# The perfect sink in the diffusion tail of a single-photon avalanche diode

Electrons generated below the depletion region of a single-photon avalanche diode reach the junction by diffusion, and their arrival times form the tail of its timing response. For an absorption coefficient $a$ and a diffusion coefficient $D$, the arrival density per electron from a deep neutral substrate is

$$
j_0(t)=a\sqrt{\frac{D}{\pi t}}-a^2D\,e^{a^2Dt}\,\operatorname{erfc}\!\left(a\sqrt{Dt}\right). \tag{1}
$$

The assumption I examine is that the depletion edge is a perfect sink, which holds the electron density there at zero. I replace it by an edge that takes up electrons at a finite velocity and follow the change in (1).

## Premises

The neutral p-type substrate fills $x>0$, and the depletion edge is at $x=0$. A weak light pulse at $t=0$ generates electrons with the depth profile $ae^{-ax}$. The profile is normalised to one electron generated in the neutral substrate, so absorption in the layers above drops out. I take $D$ to be constant, the substrate to be free of field and of recombination, and the diffusion equation to hold at all lengths and times considered. An electron that has been taken up at the edge does not return.

The density $n(x,t)$, integrated over the lateral coordinates, then obeys

$$
\partial_t n=D\,\partial_x^2 n,\qquad n(x,0)=ae^{-ax}.
$$

I count the flux towards the junction as positive, so the arrival density is $j(t)=D\,\partial_x n(0,t)$. The fraction still in the substrate is $S(t)=\int_0^\infty n\,dx$, and $j=-dS/dt$.

## Where the sink enters

I write a tilde for the Laplace transform in time, with variable $s$, and put $q=\sqrt{s/D}$. The diffusion equation becomes $s\tilde n-D\,\partial_x^2\tilde n=ae^{-ax}$. Its solution that stays bounded at depth, and the corresponding flux, are

$$
\tilde n=\frac{a\left(e^{-ax}-Ce^{-qx}\right)}{D\,(q^2-a^2)},\qquad
\tilde j=\frac{a\,(Cq-a)}{q^2-a^2}. \tag{2}
$$

So far I have used nothing about the edge. It enters through the one free coefficient $C$. The perfect sink, $n(0,t)=0$, sets $C=1$ and gives

$$
\tilde j_0=\frac{a}{a+q}.
$$

I will need the inverse of $k/(k+q)$ for two different values of $k$, so I work it out for any $k>0$. This function is the average of $e^{-qx}$ with the weight $ke^{-kx}$, and $e^{-qx}$ is the transform of the first-passage density from depth $x$,

$$
F(x,t)=\frac{x}{\sqrt{4\pi Dt^3}}\;e^{-x^2/4Dt}.
$$

One integration by parts, followed by completing the square, gives

$$
J_k(t)=\int_0^\infty ke^{-kx}F(x,t)\,dx=k\sqrt{\frac{D}{\pi t}}-k^2D\,S_k(t), \tag{3}
$$

$$
S_k(t)=e^{k^2Dt}\operatorname{erfc}\!\left(k\sqrt{Dt}\right).
$$

With $k=a$ this is (1). Differentiation shows that $J_k=-dS_k/dt$. Since $J_k$ is positive, $S_k$ falls steadily from 1 to 0, and $J_k$ has unit area. Since $S_k$ is a function of $k^2Dt$, it also falls with $k$ at fixed time.

The substitution $u=kx$ puts (3) in a form suited to bounds:

$$
J_k(t)=\frac{I(k^2Dt)}{k\sqrt{4\pi Dt^3}},\qquad
I(\theta)=\int_0^\infty u\,e^{-u-u^2/4\theta}\,du. \tag{4}
$$

The integrand grows with $\theta$, so $I$ rises monotonically from 0 to 1. From (3) at small $\theta$, and from expanding the Gaussian factor at large $\theta$,

$$
I=2\theta\left[1-\sqrt{\pi\theta}+O(\theta)\right],\qquad
I=1-\frac{3}{2\theta}+O(\theta^{-2}). \tag{5}
$$

With $t_a=1/(a^2D)$, the density $j_0$ therefore follows $a\sqrt{D/\pi t}$ for $t\ll t_a$ and

$$
j_\infty(t)=\frac{1}{a\sqrt{4\pi Dt^3}}
$$

for $t\gg t_a$. The two power laws intersect at $t_a/2$. The divergence at $t=0$ comes from a mismatch: the pulse puts the density $a$ at the edge, and the sink demands zero there. The profile starts with a step, whose gradient is infinite.

## An edge with a finite transfer velocity

I now let the edge take up electrons in proportion to their density there, with a constant transfer velocity $v$:

$$
D\,\partial_x n(0,t)=v\,n(0,t).
$$

The perfect sink is the limit $v\to\infty$. The new condition brings in a length, a pure number and a time,

$$
\ell=\frac{D}{v},\qquad \varepsilon=a\ell=\frac{aD}{v},\qquad t_\ell=\frac{\ell^2}{D}=\varepsilon^2t_a .
$$

I take $\varepsilon<1$ from here on. Inserting (2) in the boundary condition gives $1-C=\ell\,(Cq-a)$, so that $C=(1+\ell a)/(1+\ell q)$ and

$$
\tilde j=\frac{a}{(a+q)(1+\ell q)}. \tag{6}
$$

At $s=0$ this equals 1. Every electron still arrives, and the edge changes the distribution of arrival times while keeping its area.

With $b=1/\ell$, partial fractions give

$$
\tilde j=\frac{1}{1-\varepsilon}\left[\frac{a}{a+q}-\varepsilon\,\frac{b}{b+q}\right].
$$

Both terms have the form I have already inverted, so

$$
j=\frac{J_a-\varepsilon J_b}{1-\varepsilon},\qquad
S=\frac{S_a-\varepsilon S_b}{1-\varepsilon}. \tag{7}
$$

Because $\varepsilon b=a$, the two $t^{-1/2}$ terms from (3) cancel, which leaves

$$
j(t)=av\,\frac{S_b(t)-\varepsilon S_a(t)}{1-\varepsilon}. \tag{8}
$$

The divergence has gone. The arrival density starts at $j(0)=av$, the initial density at the edge times the transfer velocity.

## The first correction

For $\ell q\ll1$ I expand (6) as $\tilde j=\tilde j_0\,(1-\ell q+\dots)$. The exponential profile has the property $q\,\tilde j_0=a\,(1-\tilde j_0)$, and hence

$$
\tilde j=(1+\varepsilon)\,\tilde j_0-\varepsilon+O(\varepsilon^2).
$$

The constant $-\varepsilon$ is the transform of a delta function at $t=0$. At any fixed $t>0$ it does not contribute, and the first correction is

$$
\boxed{\,j(t)=\left(1+\frac{aD}{v}\right)j_0(t)+O(\varepsilon^2)\,} \tag{9}
$$

A slower edge thus raises the tail, by the same factor on the $t^{-1/2}$ branch and on the $t^{-3/2}$ branch. To this order the shape on a logarithmic plot is unchanged, and so is the time of the crossover. The added area $\varepsilon$ is balanced by the delta function. In (7) that delta function is the term $-\varepsilon J_b$, since $J_b$ has unit area and a time scale $t_\ell$ that shrinks to zero with $\ell$. A fraction $\varepsilon$ of the electrons is removed from the earliest arrivals and spread over the tail.

I can trace the uniform factor to the profile. To first order, $1/(1+\ell q)$ equals $e^{-\ell q}$, which turns $e^{-qx}$ into $e^{-q(x+\ell)}$. The slow edge therefore acts as a perfect sink moved a distance $\ell$ further from every electron. With $y=x+\ell$, the arrival density for that displaced sink is

$$
\int_0^\infty ae^{-ax}F(x+\ell,t)\,dx=e^{\varepsilon}\left[j_0(t)-\int_0^\ell ae^{-ay}F(y,t)\,dy\right].
$$

Replacing both exponentials in the last integrand by 1 bounds that integral by $\varepsilon^2j_\infty/2$. What remains at first order is $e^\varepsilon\approx1+\varepsilon$: shifting an exponential profile is the same as multiplying it by a constant.

## The remainder and the sign change

Equation (9) is a statement at fixed $t$, and I still need to know from what time on it can be used. By (4), $J_a=j_\infty I(t/t_a)$ and $J_b=\varepsilon j_\infty I(t/t_\ell)$. Inserting these in (7) gives, without any expansion,

$$
\frac{j}{j_0}-1=\varepsilon-\frac{\varepsilon^2}{1-\varepsilon}\left[\frac{I(t/t_\ell)}{I(t/t_a)}-1\right]. \tag{10}
$$

Since $t_\ell<t_a$ and $I$ is increasing, the bracket is positive. Since $I<1$, it is smaller than $1/I(t/t_a)-1$. For every $t>0$, then,

$$
\varepsilon-\frac{\varepsilon^2}{1-\varepsilon}\left[\frac{1}{I(t/t_a)}-1\right]<\frac{j}{j_0}-1<\varepsilon. \tag{11}
$$

The first correction is an upper bound on the relative change. The lower bound rises with time and meets it as $t\to\infty$, so the late tail is

$$
j\simeq\frac{1/a+\ell}{\sqrt{4\pi Dt^3}},
$$

with no higher power of $\varepsilon$ in its amplitude. If I knew $D$ and inferred the absorption length from this amplitude using (1), I would obtain $1/a+\ell$ in place of $1/a$.

In the window $t_\ell\ll t\ll t_a$, the leading terms of (5) give $I(t/t_\ell)\approx1$ and $I(t/t_a)\approx2t/t_a$. For small $\varepsilon$, (10) then reduces to

$$
\frac{j}{j_0}-1\approx\varepsilon\left(1-\frac{1}{2avt}\right).
$$

The first correction therefore dominates the remainder for $t\gg1/(2av)$. This time contains no $D$, and it is half the geometric mean of $t_\ell$ and $t_a$. The weaker condition $t\gg t_\ell$ is not sufficient to make the first correction dominate.

The correction changes sign at a time $t_\times$ where $J_a=J_b$, that is, where $I(t/t_a)=\varepsilon I(t/t_\ell)$. I keep the square-root term of (5) on the left. The correction on the right is of relative order $\varepsilon$, so one iteration gives

$$
t_\times=\frac{1}{2av}\left[1+\sqrt{\frac{\pi\varepsilon}{2}}+O(\varepsilon)\right]. \tag{12}
$$

## Collection times

From (7), the excess of electrons still waiting in the substrate is

$$
S-S_a=\frac{\varepsilon}{1-\varepsilon}\,(S_a-S_b). \tag{13}
$$

Because $0<S_b<S_a<1$ for $t>0$, this excess lies between 0 and $\varepsilon/(1-\varepsilon)$. Collecting any given fraction of the electrons takes longer than with the perfect sink.

Let $t_p$ be the time at which a fraction $p$ remains with the perfect sink, so that $S_a(t_p)=p$. The positivity of (3) implies $S_b<\ell/\sqrt{\pi Dt}$, and so $S=(1+\varepsilon)S_a+O(\varepsilon^2)$ at fixed time. Linearising $S(t_p+\delta t_p)=p$ gives

$$
\delta t_p=\frac{\varepsilon\,p}{j_0(t_p)}. \tag{14}
$$

Far in the tail $S_a\propto t^{-1/2}$, so $S_a/j_0\to2t$ and the relative delay tends to $2\varepsilon$.

## Size for a silicon substrate at 650 nm

At a wavelength of 650 nm the photon energy is 1.91 eV. This exceeds the silicon band gap of 1.12 eV (compiled value, listed by Wing 2021), so a photon can generate an electron–hole pair. For the substrate I use a model with three assumed round parameters: an absorption coefficient $a$ = 3000 cm⁻¹ at this wavelength, an electron diffusion coefficient $D$ = 25 cm²/s, and a transfer velocity $v$ = 5 × 10⁶ cm/s. The numbers below belong to this model and to the premises stated at the start.

The absorption length is $1/a$ = 3.33 µm, and the edge length is $\ell$ = 50 nm. Their ratio makes the first correction $\varepsilon$ = 1.50 %. The two time scales are $t_a$ = 4.44 ns and $t_\ell$ = 1 ps, and the arrival density starts at $av$ = 15 ns⁻¹. Equations (1) and (7) give:

| $t$ | $j_0$ (ns⁻¹) | $j$ (ns⁻¹) | $j/j_0-1$ (%) |
|---|---|---|---|
| 1 ps | 8.242 | 6.287 | −23.7 |
| 10 ps | 2.463 | 2.381 | −3.32 |
| 100 ps | 0.6548 | 0.6606 | 0.876 |
| 1 ns | 0.1261 | 0.1279 | 1.42 |
| 10 ns | 0.01227 | 0.01245 | 1.49 |
| 100 ns | 5.589 × 10⁻⁴ | 5.673 × 10⁻⁴ | 1.50 |

The first two rows show the early deficit, and the others show the raised tail. Solving $J_a=J_b$ puts the sign change at 37.6 ps, against 38.4 ps from (12). At that moment the excess (13) of waiting electrons is 1.24 % of those generated. By (11), at every time from 1 ns onwards the tail lies above (1) by between 1.42 % and 1.50 %.

The relative change $j/j_0-1$ from (10) is plotted against time, together with the lower bound in (11), for $a$ = 3000 cm⁻¹, $D$ = 25 cm²/s and $v$ = 5 × 10⁶ cm/s. It rises out of the early deficit, passes through zero at $t_\times$ = 37.6 ps, and approaches the first correction $\varepsilon$ = 1.50 % from below. By $t_a$ = 4.44 ns the two bounds have almost met, and from there on the tail is raised by a practically uniform factor.

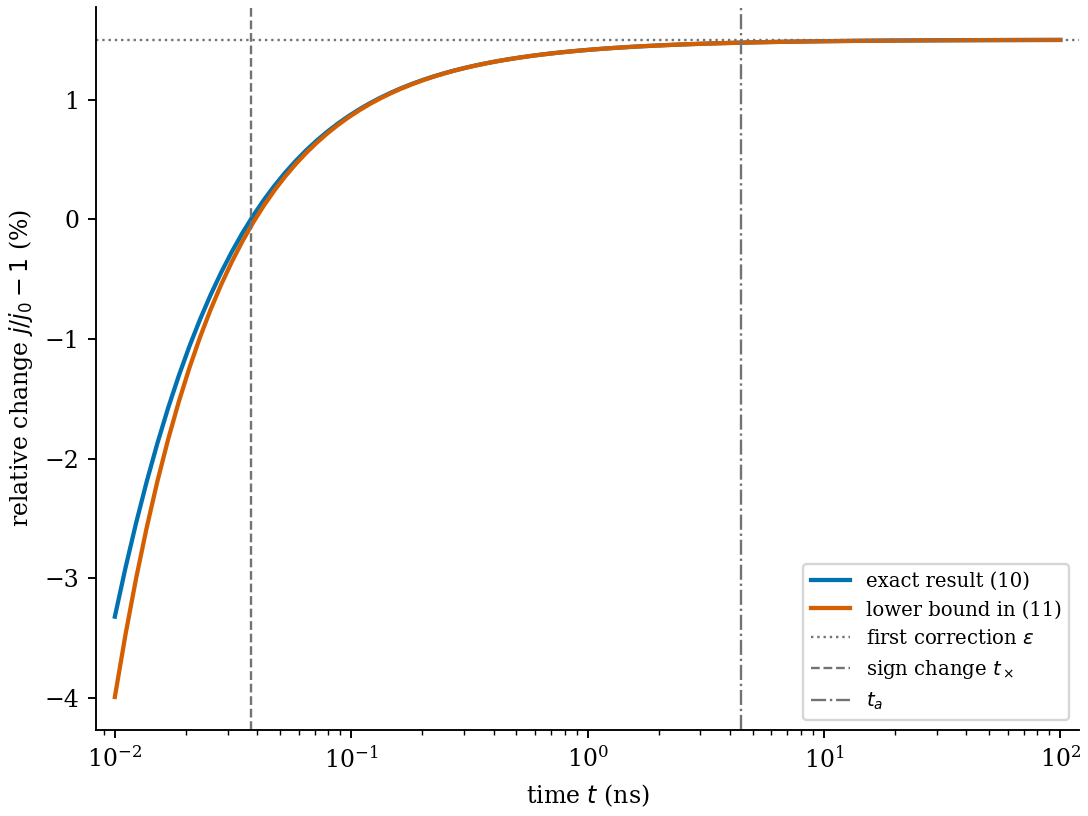

With the perfect sink, half of the electrons have arrived by 2.63 ns. Equation (14) delays this by 143 ps, or 5.43 %, and solving (7) for the same fraction gives a delay of 143 ps. Nine tenths have arrived by 137 ns. That time is delayed by 4.24 ns, or 3.09 %, according to (14), and by 4.27 ns according to (7). Both relative delays are larger than $\varepsilon$.

The correction compares $v$ with the velocity $aD$ = 75000 cm/s. For a slower edge, with an assumed $v$ = 5 × 10⁵ cm/s, it grows to $\varepsilon$ = 15 %. Equation (10) then gives a rise of 12.4 % at $t=t_a$, and the rise approaches the full 15 % on the $t^{-3/2}$ branch.